# Ivantsov relation for a paraboloidal dendrite

A needle crystal that grows into an undercooled pure melt must shed its latent heat through the melt around it. Let the interface be a paraboloid of revolution with tip radius $R$, advancing along $+z$ at constant speed $V$. Its temperature is the melting temperature $T_m$ everywhere, and the undercooling is $\Delta T=T_m-T_\infty>0$, where $T_\infty$ is the temperature of the undisturbed melt. Then

$$
\frac{c\,\Delta T}{L}=P\,e^{P}E_1(P),\qquad P=\frac{VR}{2D},\qquad E_1(P)=\int_P^\infty\frac{e^{-t}}{t}\,dt .
$$

Here $L>0$ is the latent heat released per unit volume, $c$ the heat capacity of the melt per unit volume, and $D$ its thermal diffusivity. The number $P$ is the Péclet number.

## Common premises

The melt is unbounded and at rest, solid and melt have equal density, and $L$, $c$ and $D$ are constant. Capillarity, interface kinetics and anisotropy are left out, so that $T_m$ is the same at every point of the interface.

Use coordinates that move with the tip, with the origin at the focus of the paraboloid. Let $\mathbf x$ be the position vector in the plane normal to $z$, and $r=\sqrt{|\mathbf x|^2+z^2}$. The interface is

$$
r+z=R\quad\Longleftrightarrow\quad z=\frac R2-\frac{|\mathbf x|^2}{2R},
$$

whose radius of curvature at the tip is $R$. The solid fills $r+z<R$. The unit normal $\mathbf n$ points into the melt.

## First derivation: a parabolic coordinate

In the moving frame the steady temperature of the melt obeys

$$
D\nabla^2T+V\frac{\partial T}{\partial z}=0 .
$$

Take the solid to be uniformly at $T_m$. It then carries no heat flux, and all latent heat enters the melt:

$$
LVn_z=-cD\,\mathbf n\cdot\nabla T\qquad\text{on } r+z=R .
$$

Seek a field that depends on position through $\eta=(r+z)/R$ alone. The interface is $\eta=1$, and the far condition is $T\to T_\infty$ as $\eta\to\infty$. The derivatives needed are

$$
|\nabla(r+z)|^2=\frac{2(r+z)}{r},\qquad
\nabla^2(r+z)=\frac2r,\qquad
\frac{\partial(r+z)}{\partial z}=\frac{r+z}{r}.
$$

With primes for derivatives with respect to $\eta$, the heat equation becomes

$$
D\left[\frac{2\eta}{rR}\,T''+\frac{2}{rR}\,T'\right]+V\frac{\eta}{r}\,T'=0 .
$$

Multiplication by $rR/(2D)$ removes $r$:

$$
\eta T''+(1+P\eta)T'=0 .
$$

The trial form is therefore consistent. One integration gives

$$
T'(\eta)=-A\,\frac{e^{-P\eta}}{\eta},
$$

and a second, from the interface to the far melt, gives

$$
\Delta T=A\int_1^\infty\frac{e^{-P\eta}}{\eta}\,d\eta=A\,E_1(P).
$$

The heat balance fixes $A$. Since $\mathbf n$ is parallel to $\nabla(r+z)$, multiply the balance by $|\nabla(r+z)|$:

$$
LV\,\frac{r+z}{r}=-\frac{cD}{R}\,T'(1)\,\frac{2(r+z)}{r}.
$$

The factor $(r+z)/r$ cancels, so one constant satisfies the balance at every point of the interface:

$$
LP=-c\,T'(1)=cA\,e^{-P},\qquad A=\frac Lc\,P\,e^{P}.
$$

Insertion into $\Delta T=A\,E_1(P)$ yields the Ivantsov relation.

## Second derivation: summing the released heat

Now let solid and melt have the same $c$ and $D$. All material starts at $T_\infty$ in the remote past, and latent heat is the one source of heat. The temperature is then the superposition of heat pulses released by the moving interface.

**Heat from one column.** During $dt'$ an interface element $dS'$ freezes the volume $Vn_z\,dS'\,dt'=V\,d^2x'\,dt'$. Consider a field point on the present interface at lateral position $\mathbf x_0$, and a source at $\mathbf x_0+\mathbf s$. The field point lies above the present interface at the source position by

$$
\zeta=\frac{|\mathbf s|^2+2\mathbf x_0\cdot\mathbf s}{2R}.
$$

A time $\tau$ ago the interface was lower by $V\tau$, so the vertical separation was $\zeta+V\tau$. With the heat kernel of unbounded space,

$$
\frac{c\,\Delta T}{L}=V\int d^2s\int_0^\infty\frac{d\tau}{(4\pi D\tau)^{3/2}}
\exp\left[-\frac{|\mathbf s|^2+(\zeta+V\tau)^2}{4D\tau}\right].
$$

Set $d=\sqrt{|\mathbf s|^2+\zeta^2}$. The exponent equals $-d^2/(4D\tau)-V\zeta/(2D)-V^2\tau/(4D)$, and the standard integral

$$
\int_0^\infty\frac{e^{-d^2/(4D\tau)-V^2\tau/(4D)}}{(4\pi D\tau)^{3/2}}\,d\tau=\frac{e^{-Vd/(2D)}}{4\pi Dd}
$$

turns the expression into

$$
\frac{c\,\Delta T}{L}=\frac{P}{2\pi}\int d^2\sigma\,\frac{e^{-Pq}}{\delta},\qquad
\boldsymbol\sigma=\frac{\mathbf s}{R},\quad \delta=\frac dR,\quad q=\frac{\zeta+d}{R}.
$$

**Circles of constant $q$.** Let $\mathbf a=\mathbf x_0/R$ and $\sigma=|\boldsymbol\sigma|$. Squaring $\delta=q-\zeta/R$ gives $\sigma^2=q^2-2q\zeta/R$, hence

$$
F(\boldsymbol\sigma,q)\equiv k\sigma^2+2\mathbf a\cdot\boldsymbol\sigma-q=0,\quad k=1+\frac1q,
\qquad \delta=\frac{q^2+\sigma^2}{2q}.
$$

For fixed $\boldsymbol\sigma\neq0$ the quadratic equation for $q$ has roots with product $-\sigma^2$, so exactly one root is positive. For fixed $q>0$, completing the square gives a circle:

$$
\boldsymbol\sigma=-\frac{\mathbf a}{k}+B\,\mathbf e(\varphi),\qquad B^2=\frac qk+\frac{|\mathbf a|^2}{k^2},
$$

with $\mathbf e(\varphi)$ a unit vector at angle $\varphi$. These circles cover the plane once, apart from the point $\boldsymbol\sigma=0$, and $(q,\varphi)$ can serve as coordinates.

The area element is $B\,\mathbf e\cdot(\partial\boldsymbol\sigma/\partial q)\,dq\,d\varphi$. On a circle the gradient of $F$ with respect to $\boldsymbol\sigma$ is $2k\boldsymbol\sigma+2\mathbf a=2kB\,\mathbf e$. Differentiating $F=0$ with respect to $q$ at fixed $\varphi$ therefore gives

$$
B\,\mathbf e\cdot\frac{\partial\boldsymbol\sigma}{\partial q}
=-\frac{1}{2k}\frac{\partial F}{\partial q}
=\frac{1}{2k}\left(1+\frac{\sigma^2}{q^2}\right)
=\frac{\delta}{kq}=\frac{\delta}{1+q}.
$$

**The remaining integral.** The factor $\delta$ cancels, and $\mathbf a$ disappears with it:

$$
\frac{c\,\Delta T}{L}=\frac{P}{2\pi}\int_0^{2\pi}d\varphi\int_0^\infty\frac{e^{-Pq}}{1+q}\,dq
=P\int_0^\infty\frac{e^{-Pq}}{1+q}\,dq .
$$

The released heat thus produces the same temperature at every point of the paraboloid, as the isothermal condition demands. Substituting $w=1+q$ gives

$$
\frac{c\,\Delta T}{L}=P\,e^{P}\int_1^\infty\frac{e^{-Pw}}{w}\,dw=P\,e^{P}E_1(P).
$$

## What the relation fixes

With $x=Pq$ the right-hand side of the relation reads

$$
f(P)=\int_0^\infty e^{-x}\,\frac{P}{P+x}\,dx .
$$

For each $x>0$ the fraction increases with $P$, from 0 as $P\to0$ to 1 as $P\to\infty$. The integrand is bounded by $e^{-x}$, so $f$ rises strictly from 0 to 1 by dominated convergence. Every value $0<c\,\Delta T/L<1$ therefore belongs to one $P$, and heat flow fixes the product

$$
VR=2DP .
$$

It does not fix $V$ and $R$ separately: any pair with this product satisfies the same equations.

The curve rises steadily from near 0 towards the limit 1, so a horizontal line at any undercooling between these limits meets it at a single $P$. Plotted is $f(P)=P\,e^{P}E_1(P)$ against the Péclet number on a logarithmic axis; no other parameter enters.

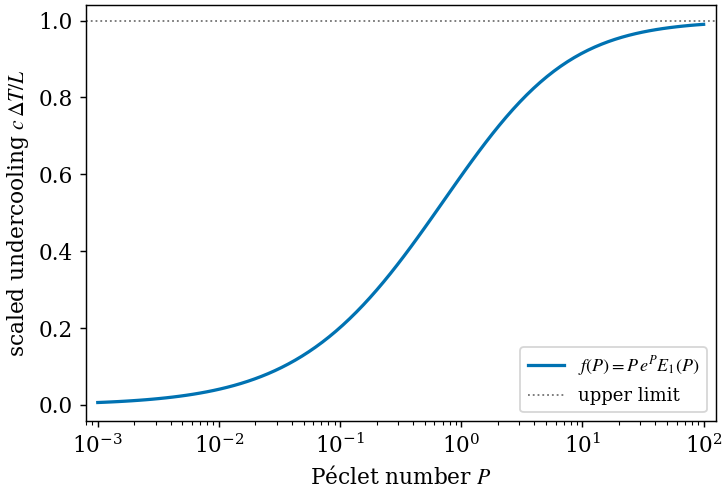

As an example, take a model dendrite for growth along the base of a cast silicon ingot, at an undercooling of 15 K. The model keeps the unbounded melt and the smooth paraboloid of the derivations. Its melt has the assumed values $L$ = 4 × 10⁹ J/m³, $c$ = 2.5 × 10⁶ J/(m³ K) and $D$ = 2 × 10⁻⁵ m²/s. Then $c\,\Delta T/L$ = 0.00937, and the root of the Ivantsov relation is $P$ = 0.00160. The product is $VR$ = 6.38 × 10⁻⁸ m²/s. Three chosen tip radii give these speeds:

| Tip radius $R$ (µm) | Speed $V$ (mm/s) |
|---:|---:|
| 5 | 12.8 |
| 10 | 6.38 |
| 20 | 3.19 |

All three rows satisfy the heat-flow problem at the same undercooling. Selecting one of them requires a second relation between $V$ and $R$.

## What each route assumes

Both routes use the common premises and a steady paraboloid with $V>0$. They differ in the following points.

- **Parabolic coordinate.** The solid is uniformly at $T_m$, so its conductivity and heat capacity do not enter. The melt temperature is sought as a function of $\eta$ alone, and the heat equation, the far condition and the interface balance confirm that form. The far condition refers to $\eta\to\infty$.
- **Released heat.** Solid and melt share the same $c$ and $D$, so that one heat kernel serves all space. All material starts at $T_\infty$, and the interface has moved steadily throughout the past. Neither a uniform solid temperature nor a particular form of the melt field is presupposed. The uniform interface temperature follows from the integral.